# Local exchange-correlation torque of non-collinear GGAs and the zero-torque theorem

## Premises and conventions

Hartree atomic units are used, and spin-orbit coupling is absent. Occupied two-component orbitals $\psi_\nu$ define the density and the spin density,

$$n=\sum_\nu\psi_\nu^\dagger\psi_\nu,\qquad \mathbf m=\sum_\nu\psi_\nu^\dagger\boldsymbol\sigma\psi_\nu,\qquad s=|\mathbf m|,\qquad \hat{\mathbf m}=\mathbf m/s,$$

where $\boldsymbol\sigma$ holds the Pauli matrices. Bold symbols are vectors in spin space, with components labelled $k$. Arrows mark vectors in real space, with components labelled $i$, and a repeated $i$ is summed. Dot and cross products of bold symbols act on the spin components.

**P1. Form of the functional.** The exchange-correlation (xc) energy is a generalized gradient approximation (GGA),

$$E_{xc}=\int f(n,\nabla n,s,\gamma)\,d^3r,\qquad \gamma=\sum_k\nabla m_k\cdot\nabla m_k=\partial_i\mathbf m\cdot\partial_i\mathbf m .$$

We call this the $\gamma$ form and write $f_s$ and $f_\gamma$ for the partial derivatives of $f$.

**P2. Smoothness.** The fields $n$ and $\mathbf m$ are twice continuously differentiable, and so is $f$ as a function of $n$, $\nabla n$, $s^2$ and $\gamma$. The combination $f_s\hat{\mathbf m}=2\,[\partial f/\partial(s^2)]\,\mathbf m$ is then defined at zeros of $\mathbf m$ as well.

**P3. Boundaries.** Either the system is finite and $f_\gamma\,\mathbf m\times\partial_i\mathbf m$ falls off faster than $1/r^2$, or it is periodic and integrals run over one cell.

The xc field $\mathbf B$ is defined by the first-order change of the energy at fixed $n$, and the local torque $\boldsymbol\tau$ by a cross product:

$$\delta E_{xc}=\int\mathbf B\cdot\delta\mathbf m\,d^3r,\qquad \boldsymbol\tau=\mathbf m\times\mathbf B. \tag{1}$$

Varying $\psi_\nu^\dagger$ in Eq. (1) puts the term $\mathbf B\cdot\boldsymbol\sigma$ into the Kohn–Sham Hamiltonian. The Pauli commutation rules give $\mathrm i\,[\mathbf B\cdot\boldsymbol\sigma,\boldsymbol\sigma/2]=\mathbf B\times\boldsymbol\sigma$. By Heisenberg's equation, this term therefore contributes $\mathbf B\times\mathbf m=-\boldsymbol\tau$ to the rate of change of the spin angular momentum density $\mathbf m/2$.

## Step 1. The xc field

> **Predict.** The energy depends on $\mathbf m$ through $s$ and through $\gamma$. Which of the two can give $\mathbf B$ a component perpendicular to $\mathbf m$?

Let $\mathbf m\to\mathbf m+\delta\mathbf m$, with $\delta\mathbf m$ vanishing outside a bounded region. Differentiating $s^2=\mathbf m\cdot\mathbf m$ and the definition of $\gamma$ gives

$$\delta s=\hat{\mathbf m}\cdot\delta\mathbf m,\qquad \delta\gamma=2\,\partial_i\mathbf m\cdot\partial_i\,\delta\mathbf m .$$

By the chain rule,

$$\delta E_{xc}=\int\left[f_s\,\hat{\mathbf m}\cdot\delta\mathbf m+2f_\gamma\,\partial_i\mathbf m\cdot\partial_i\,\delta\mathbf m\right]d^3r .$$

Integrate the second term by parts. The surface term is zero because $\delta\mathbf m$ vanishes there. Since $\delta\mathbf m$ is otherwise arbitrary, comparison with Eq. (1) yields

$$\boxed{\mathbf B=f_s\,\hat{\mathbf m}-2\,\partial_i\!\left(f_\gamma\,\partial_i\mathbf m\right)} \tag{2}$$

The first term lies along $\mathbf m$. The second contains $\nabla^2\mathbf m$ and $\partial_i\mathbf m$, whose directions are set by the neighbourhood of the point. A perpendicular component must therefore come from the dependence on $\gamma$.

## Step 2. The local torque

> **Predict.** Cross $\mathbf m$ into Eq. (2). Can $\mathbf m$ be moved inside the derivative without leaving a remainder?

The first term drops out because $\mathbf m\times\hat{\mathbf m}=0$. For the second, the product rule gives

$$\partial_i\!\left(f_\gamma\,\mathbf m\times\partial_i\mathbf m\right)=f_\gamma\,\partial_i\mathbf m\times\partial_i\mathbf m+\mathbf m\times\partial_i\!\left(f_\gamma\,\partial_i\mathbf m\right).$$

For each $i$, the first term on the right is the cross product of a vector with itself and vanishes. No remainder is left:

$$\boxed{\boldsymbol\tau=-2\,\partial_i\!\left(f_\gamma\,\mathbf m\times\partial_i\mathbf m\right)=-\partial_i\mathbf J_i},\qquad \mathbf J_i=2f_\gamma\,\mathbf m\times\partial_i\mathbf m . \tag{3}$$

We call $\mathbf J_i$ the torque flux. It has one spin index and one spatial index.

For a coplanar texture $\mathbf m=s(\cos\theta,\sin\theta,0)$, direct differentiation gives $\mathbf m\times\partial_i\mathbf m=s^2\,\partial_i\theta\;\hat{\mathbf z}$. The torque is then normal to the spin plane, with

$$\tau_z=-2\,\nabla\cdot\left(f_\gamma\,s^2\,\nabla\theta\right).$$

If $f_\gamma s^2$ is a nonzero constant, the torque is nonzero wherever $\nabla^2\theta\neq0$.

## Step 3. The zero-torque theorem

> **Predict.** What does Eq. (3) imply for the torque on a finite region, and for the torque on the whole system?

Apply the divergence theorem to each spin component. For a region $V$ with outward surface element $dA_i$,

$$\int_V\boldsymbol\tau\,d^3r=-\oint_{\partial V}\mathbf J_i\,dA_i . \tag{4}$$

The torque on a region is thus fixed by the flux through its boundary. For a finite system, let $V$ be a sphere of growing radius: its area grows as $r^2$, while P3 makes the flux fall faster than $1/r^2$. For a periodic system, the contributions of opposite cell faces cancel. In both cases

$$\boxed{\int\mathbf m\times\mathbf B\,d^3r=0} \tag{5}$$

This is the zero-torque theorem. The kinetic energy and a scalar potential commute with $\boldsymbol\sigma$, so Eq. (5) implies that the total spin is conserved in Kohn–Sham dynamics without an external magnetic field when $\mathbf B$ is evaluated on the instantaneous densities.

## Step 4. The symmetry behind the theorem

> **Predict.** Rotate the spin density at each point through a small angle $\boldsymbol\epsilon(\vec r)$. Which quantity multiplies $\boldsymbol\epsilon$ in the energy change, and what happens when $\boldsymbol\epsilon$ is uniform?

The rotation is $\delta\mathbf m=\boldsymbol\epsilon\times\mathbf m$. Equation (1) and the cyclic property of the triple product give

$$\delta E_{xc}=\int\mathbf B\cdot(\boldsymbol\epsilon\times\mathbf m)\,d^3r=\int\boldsymbol\epsilon\cdot\boldsymbol\tau\,d^3r . \tag{6}$$

The local torque is therefore the derivative of the energy with respect to a local spin rotation.

The same change can be computed from $f$. The rotation leaves $s$ unchanged, and

$$\delta\gamma=2\,\partial_i\mathbf m\cdot\left(\partial_i\boldsymbol\epsilon\times\mathbf m+\boldsymbol\epsilon\times\partial_i\mathbf m\right)=2\,\partial_i\boldsymbol\epsilon\cdot(\mathbf m\times\partial_i\mathbf m).$$

Hence $\delta E_{xc}=\int\partial_i\boldsymbol\epsilon\cdot\mathbf J_i\,d^3r$. Integration by parts and comparison with Eq. (6) reproduce Eq. (3).

For uniform $\boldsymbol\epsilon$ the energy does not change, and Eq. (6) reads $\boldsymbol\epsilon\cdot\int\boldsymbol\tau\,d^3r=0$ for every axis. This argument does not use the form of $f$. Equation (5) therefore holds for any functional that is invariant under uniform spin rotations and whose first-order change under them is given by Eq. (1).

## Step 5. The canonical form

Define the canonical form by inserting the local spin populations $n_\pm=(n\pm s)/2$ and their gradients into a collinear GGA. Its energy density is a function $\tilde f(n,\nabla n,s,\nabla s)$.

> **Predict.** How does this energy respond to the local rotation of Step 4, and what follows for the direction of its field?

A local rotation changes neither $s$ nor $\nabla s$, so the energy is unchanged for every $\boldsymbol\epsilon(\vec r)$. By Eq. (6), the torque vanishes pointwise wherever the field is defined. To obtain the field, vary $s$, integrate by parts and insert $\delta s=\hat{\mathbf m}\cdot\delta\mathbf m$. For twice continuously differentiable $\tilde f$ and at points with $s>0$,

$$\mathbf B^{\rm can}=\left[\frac{\partial\tilde f}{\partial s}-\partial_i\frac{\partial\tilde f}{\partial(\partial_i s)}\right]\hat{\mathbf m},\qquad \mathbf m\times\mathbf B^{\rm can}=0 . \tag{7}$$

To compare the two forms, write $\partial_i\mathbf m=\hat{\mathbf m}\,\partial_i s+s\,\partial_i\hat{\mathbf m}$. Differentiating $\hat{\mathbf m}\cdot\hat{\mathbf m}=1$ gives $\hat{\mathbf m}\cdot\partial_i\hat{\mathbf m}=0$, so the cross term in the square vanishes:

$$\gamma=|\nabla s|^2+s^2\,\partial_i\hat{\mathbf m}\cdot\partial_i\hat{\mathbf m}. \tag{8}$$

From here on, the canonical partner of $f$ is the same function with $|\nabla s|^2$ in place of $\gamma$. By Eq. (8), the two have equal energies when $\hat{\mathbf m}$ is constant, and the partner omits the term that measures the turning of $\hat{\mathbf m}$.

## Step 6. A uniform spiral

Take $n$ and $s$ constant and $\mathbf m=s(\cos qx,\sin qx,0)$.

> **Predict.** Which form gives an energy that depends on $q$? Does that form also give a torque?

Here $\nabla s=0$, so the canonical xc energy equals that of the uniform collinear state with the same $n$ and $s$, whatever the value of $q$. In the $\gamma$ form, $\partial_x\mathbf m=qs(-\sin qx,\cos qx,0)$ gives $\gamma=q^2s^2$. Taylor expansion of $f$ in $\gamma$ then yields

$$f(q)-f(0)=f_\gamma\big|_{\gamma=0}\,q^2s^2+O(q^4).$$

All arguments of $f$ are constant in space, and $\nabla^2\mathbf m=-q^2\mathbf m$. Equations (2) and (3) become

$$\mathbf B=\left(f_s+2f_\gamma q^2s\right)\hat{\mathbf m},\qquad \mathbf J_x=2f_\gamma\,qs^2\,\hat{\mathbf z},\qquad \boldsymbol\tau=0 .$$

The $\gamma$ form responds to the spiral through its energy and through a constant flux. A constant flux has no divergence, so non-collinearity by itself does not guarantee a local torque.

## Step 7. A zero of the spin density

Choose $f=c\gamma$ with constant $c\neq0$. In the slab $|x|<L$, take $\mathbf m=(\kappa x,\,b,\,0)$ with $\kappa>0$. For $b=0$ this texture is collinear and passes through zero at $x=0$; a small $b$ removes the zero.

> **Predict.** Is the energy of each form a differentiable function of $b$ at $b=0$?

In the $\gamma$ form, $\gamma=\kappa^2$ for every $b$, so the energy is constant and $\mathbf B=-2c\nabla^2\mathbf m=0$. In the canonical partner, $s=\sqrt{\kappa^2x^2+b^2}$ and

$$|\nabla s|^2=\kappa^2-\frac{\kappa^2b^2}{\kappa^2x^2+b^2}.$$

Integration across the slab gives the energy per unit area, measured from its value at $b=0$:

$$\frac{\Delta E^{\rm can}}{A}=-2c\,\kappa|b|\arctan\frac{\kappa L}{|b|}=-\pi c\,\kappa|b|+O(b^2). \tag{9}$$

The slopes on the two sides of $b=0$ are opposite and nonzero. The canonical energy has a cusp and is not differentiable there.

The field shows the same singularity. Equation (7) gives $\mathbf B^{\rm can}=-2c\,(\nabla^2s)\,\hat{\mathbf m}$. At $x=0$ we have $\nabla^2s=\kappa^2/|b|$ and $\hat{\mathbf m}=\operatorname{sgn}(b)\,\hat{\mathbf y}$, so $\mathbf B^{\rm can}=-(2c\kappa^2/b)\,\hat{\mathbf y}$, which diverges and reverses as $b$ passes through zero.

## Step 8. Numerical illustration: a model Cr₃ triangle

Represent the three atoms by Gaussian spin clouds at the corners of an equilateral triangle. The assumed parameters are the side $d$ = 4 bohr, the cloud width $w$ = 1.5 bohr and the moment $M$ = 4 unpaired electrons per cloud. The model functional is $f=f_0(n,\nabla n,s)+c\gamma$, with an assumed constant $c$ = −0.1 hartree bohr⁵. The spin density is prescribed, and all results below belong to this model.

In cylindrical coordinates $(\rho,\varphi,z)$, the centres $\vec R_j$ lie in the plane $z=0$ at radius $R=d/\sqrt3$ and at angles $0$, $2\pi/3$ and $4\pi/3$ for $j=1,2,3$. With unit spin vectors $\mathbf e_j$,

$$\mathbf m=M\sum_j g_j\,\mathbf e_j,\qquad g_j=\frac{e^{-r_j^2/w^2}}{(\pi w^2)^{3/2}},\qquad r_j=|\vec r-\vec R_j| .$$

The term $f_0$ gives a field along $\mathbf m$, so neither $f_0$ nor $n$ enters the torque.

> **Predict.** Does a single cloud produce any torque? If it does not, where in the triangle must the flux be concentrated?

Terms with the same cloud in both factors of $\mathbf m\times\partial_i\mathbf m$ vanish, since $\mathbf e_j\times\mathbf e_j=0$. The flux therefore comes from overlaps. Using $\nabla g_j=-2(\vec r-\vec R_j)\,g_j/w^2$ and summing over the pairs $(j,l)=(1,2),(2,3),(3,1)$,

$$\mathbf J_i=\frac{4cM^2}{w^2}\sum_{(j,l)}(\mathbf e_j\times\mathbf e_l)\,(\vec R_l-\vec R_j)_i\;g_jg_l . \tag{10}$$

The divergence follows from $(\vec R_l-\vec R_j)\cdot\nabla(g_jg_l)=2(r_l^2-r_j^2)\,g_jg_l/w^2$:

$$\boldsymbol\tau=-\frac{8cM^2}{w^4}\sum_{(j,l)}(\mathbf e_j\times\mathbf e_l)\,(r_l^2-r_j^2)\,g_jg_l . \tag{11}$$

Each pair term is odd under reflection in the plane that bisects its bond. Its integral is zero for any choice of the $\mathbf e_j$, in agreement with Eq. (5).

Now align the spin axes with the spatial axes and let each $\mathbf e_j$ point radially outward, along $\vec R_j$. All three cross products equal $(\sqrt3/2)\,\hat{\mathbf z}$.

> **Predict.** How often does $\tau_z$ change sign on a circle around the threefold axis?

With $u_j=r_j^2/w^2$, factoring the positive product $g_1g_2g_3$ out of Eq. (11) leaves $\tau_z$ as a positive multiple of

$$-c\left[(u_3-u_2)\,e^{u_1}-(u_3-u_1)\,e^{u_2}+(u_2-u_1)\,e^{u_3}\right].$$

In the wedge $0<\varphi<\pi/3$ the distances obey $u_1<u_2<u_3$, and strict convexity of the exponential makes the bracket positive. Reflection in any of the three vertical mirror planes exchanges two of the $u_j$ and reverses the bracket. The torque thus changes sign six times, and it is positive in the first wedge for negative $c$.

A positive lobe in the first wedge is followed by an equal negative lobe beyond the mirror plane $\varphi=\pi/3$, and this pair repeats three times around the axis. The curves show $\tau_z$ from Eq. (11) over one period, $0\le\varphi\le2\pi/3$, on three circles in the plane $z=0$, with $d$ = 4 bohr, $w$ = 1.5 bohr, $M$ = 4 and $c$ = −0.1 hartree bohr⁵. Of the three circles, the one through the bond midpoints, $\rho=R/2$, reaches the largest torque density.

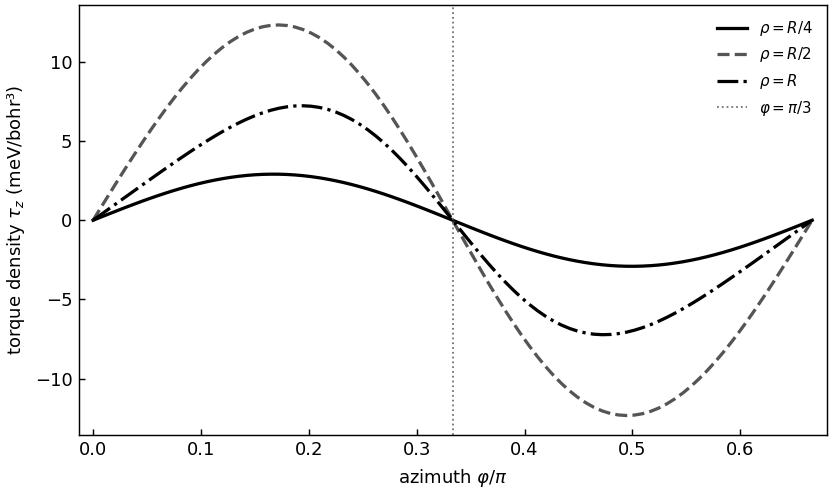

> **Predict.** Which two surfaces determine the integrated torque $T$ on the first wedge?

By Eq. (4), they are the half-planes $\varphi=0$ and $\varphi=\pi/3$. Each product $g_jg_l$ is a Gaussian centred on the bond midpoint $\vec P_{jl}$, which lies at radius $R/2$:

$$g_jg_l=\frac{e^{-d^2/2w^2}}{(\pi w^2)^3}\,e^{-2|\vec r-\vec P_{jl}|^2/w^2}.$$

Let $H(\Delta)$ be its integral over a half-plane bounded by the $z$ axis, at angle $\Delta$ from the midpoint. The function $H$ is even. The half-planes at $\Delta$ and $\Delta-\pi$ form a full plane at distance $(R/2)|\sin\Delta|$ from the midpoint, so a two-dimensional Gaussian integral gives

$$H(\Delta)+H(\pi-\Delta)=\frac{e^{-d^2/2w^2}}{2\pi^2w^4}\,e^{-d^2\sin^2\Delta/6w^2}.$$

The midpoints lie at $\varphi=\pi/3$, $\pi$ and $-\pi/3$, and each bond vector has the component $d\cos\Delta$ normal to the half-plane, toward increasing $\varphi$. With $C=2\sqrt3\,cM^2d/w^2$, Eq. (10) gives the outflow $C[H(0)-H(2\pi/3)]$ at $\varphi=\pi/3$ and the inflow $C[H(\pi/3)-H(\pi)]$ at $\varphi=0$. The torque is inflow minus outflow:

$$T=-\frac{\sqrt3\,cM^2d}{\pi^2w^6}\;e^{-d^2/2w^2}\left(1-e^{-d^2/8w^2}\right). \tag{12}$$

> **Predict.** The three spin vectors sum to zero. What does the canonical partner give near the centre of the triangle?

In the plane $z=0$, expand $g_j=g_0\,[1+2\,\vec r\cdot\vec R_j/w^2+O(\rho^2)]$, where $g_0$ is the common value of the $g_j$ at the centre. Since $\sum_j\mathbf e_j=0$ and $\sum_j\mathbf e_j\,(\vec r\cdot\vec R_j)=\tfrac32R\,(x,y,0)$,

$$\mathbf m=\kappa\,(x,y,0)+O(\rho^2),\qquad \kappa=\frac{3MRg_0}{w^2}.$$

To leading order $s=\kappa\rho$ and $\nabla^2s=\kappa/\rho$, so the canonical field diverges as $-2c\kappa\,\hat{\mathbf m}/\rho$. The gradient field of the $\gamma$ form, $-2c\nabla^2\mathbf m$, is a finite sum of smooth functions and stays finite.

The assumed parameters give the following values.

| Quantity | Value |
|---|---|
| $\tau_z$ at $\rho=R/2$, $\varphi=\pi/6$, $z=0$, from Eq. (11) | 12.3 meV/bohr³ |
| $\tau_z$ at the mirror point $\varphi=\pi/2$ | −12.3 meV/bohr³ |
| Torque $T$ on the first wedge, from Eq. (12) | 45.1 meV |
| Integral of $\lvert\tau_z\rvert$ over all space, $6\lvert T\rvert$ | 271 meV |
| Coefficient $-2c\kappa$ of the canonical $1/\rho$ divergence | 333 meV bohr |

In the $\gamma$ form, three wedges of the model triangle each carry a torque of 45.1 meV and the other three each carry the opposite torque, so the total is zero. For the same spin density, the canonical partner gives zero torque at every point with $s>0$ and a field that diverges at the centre.